# Statistical shift and the Meyer–Neldel prefactor: comments in the margin

**Conventions.** $k$ is Boltzmann's constant, $E_F$ the Fermi level and $E_c$ the energy at which electrons conduct. A prime means $d/dT$. The conductivity is taken as

$$\sigma(T)=\sigma_{00}\,e^{-\Delta(T)/kT},\qquad \Delta=E_c-E_F ,$$

with $\sigma_{00}$ independent of temperature and the same in every state of the film.

## 1. Beside "the slope is the activation energy"

**Problem.** $\Delta$ depends on temperature. Find the slope and the intercept of the tangent to the Arrhenius plot at temperature $T$.

**Solution.** Let $b=1/kT$, so that $\ln\sigma=\ln\sigma_{00}-b\Delta$. Since $dT/db=-kT^2$,

$$E_a\equiv-\frac{d\ln\sigma}{db}=\Delta+b\,\Delta'\,\frac{dT}{db}=\Delta-T\Delta' .$$

The tangent passes through the point $(b,\ln\sigma)$, so its intercept at $b=0$ is

$$\ln\sigma_0=\ln\sigma+bE_a=\ln\sigma_{00}-\frac{\Delta'}{k}.$$

With $\gamma\equiv-\Delta'$ this reads

$$E_a=\Delta+\gamma T,\qquad \sigma_0=\sigma_{00}\,e^{\gamma/k}.$$

The slope is therefore not the distance $\Delta$ at the temperature of measurement. It is the value which the straight line $\Delta=E_a-\gamma T$, fitted at $T$, takes when extended to zero temperature. The difference $\gamma T$, divided by $kT$, reappears in the prefactor.

## 2. Beside "averaging over the Fermi edge"

**Problem.** Let $f(x)=1/(1+e^{(x-F)/kT})$. Average an exponential over the thermal width of the Fermi edge: evaluate $\int e^{\pm x/w}(-\partial f/\partial x)\,dx$ over all $x$, for $kT<w$.

**Solution.** Put $u=(x-F)/kT$ and $s=kT/w$. For the upper sign the integral is

$$e^{F/w}\int_{-\infty}^{\infty}e^{su}\frac{e^u}{(1+e^u)^2}\,du .$$

Substitute $y=e^u/(1+e^u)$. Then $dy=e^u\,du/(1+e^u)^2$ and $e^u=y/(1-y)$, which gives

$$\int_0^1 y^{s}(1-y)^{-s}\,dy=\Gamma(1+s)\,\Gamma(1-s)=\frac{\pi s}{\sin\pi s}.$$

The beta integral converges for $s<1$, which is the condition $kT<w$. The lower sign replaces $s$ by $-s$ and leaves the last expression unchanged. With $\theta=\pi kT/w$,

$$\int_{-\infty}^{\infty}e^{\pm x/w}\left(-\frac{\partial f}{\partial x}\right)dx=e^{\pm F/w}\,\frac{\theta}{\sin\theta}.$$

## 3. Beside "$E_F$ follows from charge neutrality"

**Problem.** Two exponential tails form a valley in the density of states,

$$g(x)=g_m\cosh(x/w),\qquad x=E-E_m ,$$

where $E_m$ is the energy of the minimum. The states are neutral when filled up to $E_m$ at zero temperature. Ionised donors of fixed density $N$ supply extra electrons, and all of these are counted in $g$. Find $F=E_F-E_m$.

**Solution.** Neutrality requires

$$N=\int_{-\infty}^{\infty}g(x)\,[f(x)-\Theta(-x)]\,dx ,$$

where $\Theta$ is the unit step. Because $\partial f/\partial F=-\partial f/\partial x$, the result of comment 2 gives

$$\frac{\partial N}{\partial F}=g_m\cosh\!\left(\frac Fw\right)\frac{\theta}{\sin\theta}.$$

At $F=0$ the bracket is odd in $x$ while $g$ is even, so $N=0$ there. Integration from $F=0$ yields

$$N=g_m w\,\frac{\theta}{\sin\theta}\,\sinh\frac Fw,
\qquad
\sinh\frac Fw=\frac{N}{g_m w}\,\frac{\sin\theta}{\theta}.$$

The Fermi level depends on $N$ and $g_m$ through their ratio. Adding gap states at fixed $N$ thus moves it toward the valley.

## 4. Beside "the statistical shift"

**Problem.** Find $F'$ at fixed $N$, $g_m$ and $w$. Does a shift of the Fermi level suffice for a Meyer–Neldel rule?

**Solution.** Take $F>0$ and differentiate the logarithm of the neutrality condition. With $\theta'=\theta/T$,

$$\frac{F'}{w}\coth\frac Fw+\frac1T\,(1-\theta\cot\theta)=0 .$$

Hence

$$F'=-\frac{w}{T}\,C\tanh\frac Fw,\qquad C=1-\theta\cot\theta .$$

The formula also holds for $F\le0$, because $F$ is odd in $N$. For $0<\theta<\pi/2$ we have $\tan\theta>\theta$, and for $\pi/2\le\theta<\pi$ the cotangent is not positive. So $C>0$ in the whole range $kT<w$, and heating drives the Fermi level toward the valley from either side.

A shift does not suffice. For $F\gg w$ one tail dominates, $\tanh(F/w)\to1$ and $F'\to-wC/T$. This limit contains neither $N$ nor $g_m$. States of the film that differ in these quantities then have different slopes but one common statistical factor in the prefactor. A correlation needs a shift that varies with the position of $E_F$.

## 5. Beside the sign of the correlation

**Problem.** For a general smooth $g$, at low temperature, decide whether $\gamma$ grows or falls with $E_a$. Let $E_c-E_m=D-\beta T$, with $D$ and $\beta$ common to all states.

**Solution.** To order $T^2$ the Sommerfeld expansion of the neutrality condition is

$$N=\int_0^F g\,dx+\frac{\pi^2}{6}(kT)^2\left.\frac{dg}{dx}\right|_F .$$

Differentiation at fixed $N$ gives, to leading order,

$$F'=-\frac{\pi^2}{3}k^2T\,\left.\frac{d\ln g}{dx}\right|_F .$$

For the two-tail valley $d\ln g/dx=\tanh(x/w)/w$. This agrees with comment 4, since $C\to\theta^2/3$ for small $\theta$.

Now $\Delta=D-\beta T-F$, so that

$$\gamma=\beta+F',\qquad E_a=D-F+TF' .$$

Compare states at one temperature whose densities $g$ differ at most by a constant factor. To leading order $dE_a/dF=-1$, and

$$\frac{d\gamma}{dE_a}=\frac{\pi^2}{3}k^2T\,\frac{d^2\ln g}{dx^2}.$$

The curvature of $\ln g$ sets the sign. A valley with $\ln g$ convex makes the prefactor rise with $E_a$. A Gaussian peak, where $\ln g$ is concave, makes it fall. A pure exponential gives no correlation. Neutrality by itself does not fix the sign.

## 6. Beside "$\gamma$ is proportional to $E_a$"

**Problem.** Derive the Meyer–Neldel rule for states with $|F|\ll w$ in the two-tail valley, without assuming low temperature. Locate the crossing of the Arrhenius lines.

**Solution.** Comments 4 and 5 combine to

$$\gamma=\beta-\frac{wC}{T}\tanh\frac Fw,\qquad
E_a=D-F-wC\tanh\frac Fw .$$

For $|F|\ll w$ replace $\tanh(F/w)$ by $F/w$. Then $E_a=D-(1+C)F$. Eliminating $F$ gives

$$\frac{\gamma}{k}=\frac{\beta}{k}+\frac{E_a-D}{E_{MN}},\qquad
E_{MN}=kT\left(1+\frac1C\right).$$

The relation is linear, with an offset. The prefactor becomes

$$\sigma_0=\sigma_{MN}\,e^{E_a/E_{MN}},\qquad
\sigma_{MN}=\sigma_{00}\,e^{\beta/k-D/E_{MN}} .$$

Strict proportionality, $\gamma=kE_a/E_{MN}$, is the special case $\beta/k=D/E_{MN}$, and then $\sigma_{MN}=\sigma_{00}$.

Let $T_x$ be the running temperature along a tangent drawn at $T$. The tangent is

$$\sigma_{\rm line}(T_x)=\sigma_{MN}\exp\left[E_a\left(\frac1{E_{MN}}-\frac1{kT_x}\right)\right].$$

At $T_x=E_{MN}/k$ the bracket vanishes for every $E_a$, and all lines pass through $\sigma_{MN}$. Because $C>0$, this crossing lies above the temperature of measurement. The common shift $\beta$ changes the height of the crossing and leaves its temperature alone.

The energy $E_{MN}$ depends on $T$. For $kT\ll w$ it tends to $3w^2/(\pi^2kT)$, so the tangents to be compared must be drawn at one temperature.

## 7. Beside "the lines cross"

**Problem.** Do the conductivity curves themselves cross? And where do the tangents of two states cross if $|F|\ll w$ does not hold?

**Solution.** Let states 1 and 2 share $w$, $D$, $\beta$ and $\sigma_{00}$, but differ in $N/g_m$. Then

$$\ln\frac{\sigma_1}{\sigma_2}=\frac{F_1-F_2}{kT}.$$

By comment 3, $F_1\ne F_2$ at every temperature with $0<kT<w$, so the curves do not cross in that range. As $kT\to w$ the factor $\sin\theta/\theta$ tends to zero, both $F$ vanish, and the curves merge. The Meyer–Neldel crossing belongs to the tangents.

The two tangents cross where $kT_x$ equals

$$E_{12}=\frac{E_{a2}-E_{a1}}{\ln\sigma_{02}-\ln\sigma_{01}}
=kT\left[1+\frac{F_1-F_2}{wC\,[\tanh(F_1/w)-\tanh(F_2/w)]}\right].$$

By the mean value theorem the fraction equals $\cosh^2(\xi)/C$, with $\xi$ between $F_1/w$ and $F_2/w$. Therefore $E_{12}>E_{MN}$, and $E_{12}$ approaches $E_{MN}$ as both states approach the valley.

Two lines of different slope have one crossing in any case, so a pair of states cannot test the rule. A third state can.

## 8. Beside "annealed and light-soaked"

**Problem.** Apply the result to a model film of donor-doped hydrogenated amorphous silicon, a-Si:H, at $T=$ 350 K. All its parameters are assumed: $w=$ 80 meV, $D=$ 0.8 eV, $\beta=$ 0.2 meV/K and $N=$ 10¹⁶ cm⁻³. Light soaking is modelled as an increase of $g_m$ with everything else fixed, and annealing as its reversal. The assumed values of $g_m$ stand in the table, with a partly soaked state as the third. Find the slopes, the prefactors and the crossings, and the error made by reading the Fermi-level shift from the slopes.

**Solution.** Here $\theta=$ 1.18 and $C=$ 0.518. Comment 3 gives $F$, and comments 1 and 6 give the rest:

| State | $g_m$ (eV⁻¹ cm⁻³) | $F$ (meV) | $E_a$ (meV) | $\sigma_0/\sigma_{00}$ |
|---|---|---|---|---|
| annealed (A) | 10¹⁷ | 69.2 | 701.8 | 3.90 |
| partly soaked (P) | 2 × 10¹⁷ | 37.7 | 744.1 | 5.57 |
| soaked (S) | 5 × 10¹⁷ | 15.5 | 776.5 | 7.82 |

Soaking brings the Fermi level closer to the valley. The slope and the prefactor rise together, as the convex $\ln g$ demands.

*Crossings.* The limit of comment 6 is $E_{MN}=$ 88.4 meV, or $E_{MN}/k=$ 1030 K, with $\sigma_{MN}/\sigma_{00}=$ 0.00119. The pairs of tangents give

- A and P: $E_{AP}=$ 118 meV, a crossing at 1370 K;
- P and S: $E_{PS}=$ 95.3 meV, a crossing at 1110 K;
- A and S: $E_{AS}=$ 107 meV, a crossing at 1240 K.

All three energies exceed $E_{MN}$, and the pair nearest the valley comes closest to it. The three lines do not share one point, because $F$ in the annealed state is not small against $w$.

The full relation between prefactor and slope is compared with the Meyer–Neldel rule of comment 6 as $N/g_m$ varies, at fixed $T=$ 350 K, $w=$ 80 meV, $D=$ 0.8 eV and $\beta=$ 0.2 meV/K. The two meet at $E_a=D$, where the Fermi level lies at the valley minimum, and the soaked state is still close to the rule. Toward smaller slopes the full curve flattens and stays above the straight line, and the annealed state has visibly left it.

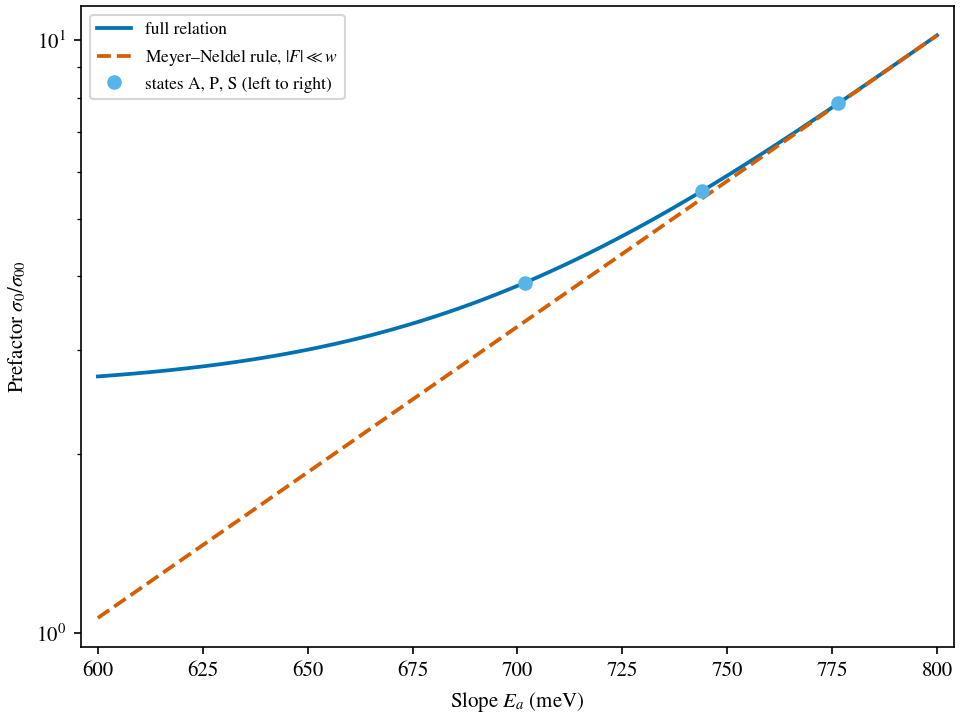

*Fermi-level shift.* From A to S the slope rises by 74.7 meV, while the Fermi level at $T$ falls by 53.7 meV. The conductivity changes by the factor

$$\frac{\sigma_S}{\sigma_A}=e^{-(F_A-F_S)/kT},$$

which is 0.169. Taking the slopes with a common prefactor would give 0.0840 instead. The rise of $\sigma_0$ makes up the difference: part of the change in $E_a$ is the temperature derivative of $E_F$, and the prefactor returns that part in full at the temperature where the tangent is drawn.